# Nonlinear bias of the flip method for wafer shape

**Result.** A wafer is measured film side up and film side down, and the two shapes are averaged in the wafer's own frame to remove gravity. In a bowl-shaped wafer with linear film curvature $k_0$ and linear gravity curvature $g$, the average differs from the gravity-free curvature by

$$
\boxed{\;\text{bias}\simeq-3B\,k_0\,g^2,\qquad B=\frac{(1-\nu)R^4}{16h^2}\;}
$$

to leading order in $Bk_0^2$ and $Bg^2$. Here $R$ is the wafer radius, $h$ its thickness and $\nu$ its in-plane Poisson ratio.

## Premises and signs

1. The wafer is a uniform disc, elastically isotropic in its plane, with Young's modulus $E$. It is in plane stress, its slopes are small, and its strains are those of von Kármán plate theory.
2. The shape is restricted to a bowl, $w(r)=\kappa r^2/2$. The $w$ axis is fixed to the wafer and points from the back to the film side. The energy minimum selects $\kappa$.
3. The film carries a uniform equi-biaxial force per length $F$, positive in tension and unchanged by the deformation. Its stiffness, weight and thickness are left out of the plate's properties.
4. The wafer rests on a frictionless ring at its rim and touches nothing else. The ring is the same in both orientations.
5. The weight per area is $q=\rho h a_g$, with density $\rho$ and gravitational acceleration $a_g$.

The bow is $w(R)-w(0)=\kappa R^2/2$. Face-down, the height in the laboratory is $-w$ up to a constant, so that reading changes sign before the average is taken.

## Step 1: separate the film's in-plane pull

With radial displacement $u(r)$, the mid-plane strains are

$$
e_r=u'+\tfrac12 w'^2,\qquad e_\theta=u/r .
$$

At height $z$ above the mid-plane, bending adds $-z\kappa$ to both strains. The film sits at $z=h/2$, so its energy per area is $F(e_r+e_\theta-h\kappa)$.

Write $u=\hat u-e_*r$ with $e_*=(1-\nu)F/(Eh)$. Each mid-plane strain becomes $\hat e-e_*$. The plate's stretching energy per area,

$$
\frac{Eh}{2(1-\nu^2)}\left(e_r^2+e_\theta^2+2\nu e_re_\theta\right),
$$

then acquires the cross term $-F(\hat e_r+\hat e_\theta)$, which cancels the film's in-plane term. What remains of $F$ is a constant and the bending term $-Fh\kappa$.

## Step 2: stretching energy of the bowl

Let $N_r$ and $N_\theta$ be the forces per length that belong to $\hat e_r$ and $\hat e_\theta$. Minimising the energy over $\hat u$ gives

$$
N_\theta=\frac{d(rN_r)}{dr},\qquad N_r(R)=0 .
$$

Eliminating $\hat u$ from the strains gives the compatibility condition

$$
\hat e_r-\frac{d(r\hat e_\theta)}{dr}=\frac{\kappa^2r^2}{2}.
$$

Try $N_r=C(R^2-r^2)$, which satisfies the rim condition. Equilibrium then gives $N_\theta=C(R^2-3r^2)$. Hooke's law gives

$$
Eh\,\hat e_r=C\left[(1-\nu)R^2-(1-3\nu)r^2\right],
$$

$$
Eh\,\hat e_\theta=C\left[(1-\nu)R^2-(3-\nu)r^2\right].
$$

The left side of the compatibility condition is therefore $8Cr^2/(Eh)$, and $C=Eh\kappa^2/16$. The energy is a convex quadratic function of $\hat u$, so this stationary state is its minimum.

With $x=r^2/R^2$, the stretching energy is

$$
U_s=\frac{\pi C^2R^6}{2Eh}\int_0^1\left[(1-x)^2+(1-3x)^2-2\nu(1-x)(1-3x)\right]dx .
$$

The three terms integrate to $1/3$, $1$ and $0$. Hence

$$
U_s=\frac{\pi Eh\,R^6\kappa^4}{384}.
$$

## Step 3: bending, film and gravity

An equi-biaxial strain $-z\kappa$ stores $E z^2\kappa^2/(1-\nu)$ per volume. Integration over thickness and area gives

$$
U_b=\frac{\pi Eh^3R^2}{12(1-\nu)}\kappa^2 .
$$

The film contributes $U_f=-\pi R^2Fh\kappa$.

Face-up, heights are counted from the fixed rim, and the gravitational energy is

$$
U_g=q\int_0^R\frac{\kappa}{2}(r^2-R^2)\,2\pi r\,dr=-\frac{\pi qR^4}{4}\kappa .
$$

Face-down, the laboratory height changes sign, and so does $U_g$.

Define $S=\pi Eh^3R^2/[6(1-\nu)]$. Up to a constant, the total energy is

$$
U=S\left[\frac{\kappa^2}{2}+\frac{B\kappa^4}{4}-(k_0\pm g)\kappa\right],
$$

with the upper sign for face-up and

$$
k_0=\frac{6(1-\nu)F}{Eh^2},\qquad
g=\frac{3(1-\nu)qR^2}{2Eh^3},\qquad
B=\frac{(1-\nu)R^4}{16h^2}.
$$

Setting $dU/d\kappa=0$ gives

$$
\kappa_\pm+B\kappa_\pm^3=k_0\pm g .
$$

The left side increases strictly with $\kappa$, so each orientation has one solution. The gravity-free curvature $\kappa_0$ solves $\kappa_0+B\kappa_0^3=k_0$. It is the reference for the bias; $k_0$ is the curvature that linear theory would give.

## Step 4: average the two orientations

Let

$$
A=\frac{\kappa_++\kappa_-}{2},\qquad \delta=\frac{\kappa_+-\kappa_-}{2}.
$$

Half the sum and half the difference of the two equilibrium equations are

$$
A+B(A^3+3\delta^2A)=k_0,
$$

$$
\delta+B(3\delta A^2+\delta^3)=g .
$$

Subtract the gravity-free equation from the first of these and factor $A^3-\kappa_0^3$:

$$
A-\kappa_0=-\frac{3BA\delta^2}{1+B(A^2+A\kappa_0+\kappa_0^2)} .
$$

This relation follows from the cubic equations without expansion. Both $A$ and $\kappa_0$ have the sign of $k_0$, and the denominator is positive. For nonzero $k_0$ and $g$, the flip average therefore understates the magnitude of the gravity-free curvature.

## Step 5: leading order and next term

Let $k_0$ and $g$ be small together, in the sense $Bk_0^2\ll1$ and $Bg^2\ll1$. The equations of Step 4 give $A=k_0$ and $\delta=g$ up to third-order terms, and the denominator is 1 up to second-order terms. Hence

$$
A-\kappa_0=-3Bk_0g^2+\text{fifth-order terms}.
$$

To find the fifth-order terms, solve $\kappa+B\kappa^3=k$ with the trial series $\kappa=k+\alpha k^3+\beta k^5+\dots$. The third and fifth powers require $\alpha+B=0$ and $\beta+3B\alpha=0$, so

$$
\kappa=k-Bk^3+3B^2k^5+\dots
$$

Averaging over $k=k_0\pm g$ and subtracting the series at $k=k_0$ gives

$$
A-\kappa_0=-3Bk_0g^2\left[1-10Bk_0^2-5Bg^2+\dots\right].
$$

The linear gravity term cancels in the average. The cubic term leaves a contribution proportional to $k_0g^2$ because the film curvature multiplies the square of the gravity curvature, and that square is the same in both orientations.

**Correction from the two readings.** To the same leading order,

$$
\kappa_0\simeq A+3BA\delta^2 .
$$

This form needs $B$ and the two measured curvatures, but neither $F$ nor $q$.

**Scaling.** For the rim support, inserting $g$ and $q=\rho ha_g$ gives

$$
\frac{\text{bias}}{k_0}\simeq-\frac{27}{64}\,\frac{(1-\nu)^3\rho^2a_g^2R^8}{E^2h^6}.
$$

At fixed material and radius, halving the thickness multiplies this leading relative bias by $2^6$.

## Illustration: a ground silicon wafer

Take a $(1\,1\,1)$ silicon wafer of diameter 100 mm, ground to 200 µm, with $a_g=$ 9.81 m/s². The model film has an assumed thickness of 100 nm and an assumed tensile stress of 400 MPa; $F$ is their product. The model wafer has an assumed density of 2300 kg/m³.

**Elastic constants.** The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The cubic compliances are

$$
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},
$$

$$
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad S_{44}=\frac1{C_{44}} .
$$

Let $S_A=S_{11}-S_{12}-S_{44}/2$. A unit stress along the unit vector $\mathbf l$ produces the strain $S_{12}+S_{44}/2+S_A\sum l_i^4$ along $\mathbf l$. Along a perpendicular unit vector $\mathbf m$ it produces $S_{12}+S_A\sum l_i^2m_i^2$.

In the $(1\,1\,1)$ plane, $\sum l_i=0$ and $\sum l_i^2=1$ give $\sum l_i^4=1/2$. For $\mathbf m$ in the same plane, $l_i^2+m_i^2=2/3$ gives $\sum l_i^2m_i^2=1/6$. Neither sum depends on direction, so the plane is elastically isotropic, as premise 1 requires, with

$$
\frac1E=S_{11}-\frac{S_A}{2},\qquad \nu=-E\left(S_{12}+\frac{S_A}{6}\right).
$$

The results are $E=$ 169 GPa and $\nu=$ 0.262.

**Curvatures.** The formulas for $B$, $k_0$ and $g$ give

- $B=$ 7.21 m²
- $k_0=$ 0.0262 m⁻¹
- $g=$ 0.00924 m⁻¹

**Bows.** Solving the cubic equation for each case and multiplying by $R^2/2$ gives

- face-up: 43.913 µm
- face-down, in the wafer frame: 21.164 µm
- flip average: 32.539 µm
- gravity-free: 32.596 µm

The bias in bow from the cubic solutions is −57.4 nm. The leading formula, multiplied by $R^2/2$, gives −60.4 nm.

The next term reduces the magnitude of the leading value by the fraction $10Bk_0^2+5Bg^2=$ 0.0526. The correction from the two readings adds 58.2 nm to the flip average. These values belong to the bowl model with the assumed film and density.

Film stress is varied in the plot of the bias in bow, with the wafer diameter held at 100 mm, its thickness at 200 µm, the film thickness at 100 nm, and the density and elastic constants unchanged. The leading formula follows the cubic solutions at low stress and increasingly overstates the size of the bias as the stress rises. The bias from the cubic solutions reaches a largest magnitude and then shrinks, while the leading formula continues in a straight line.

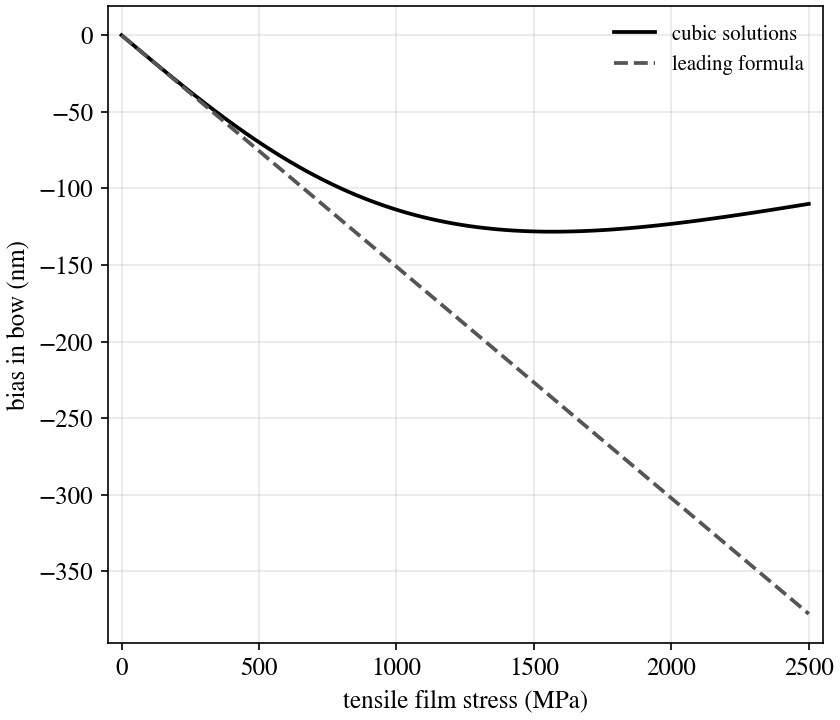

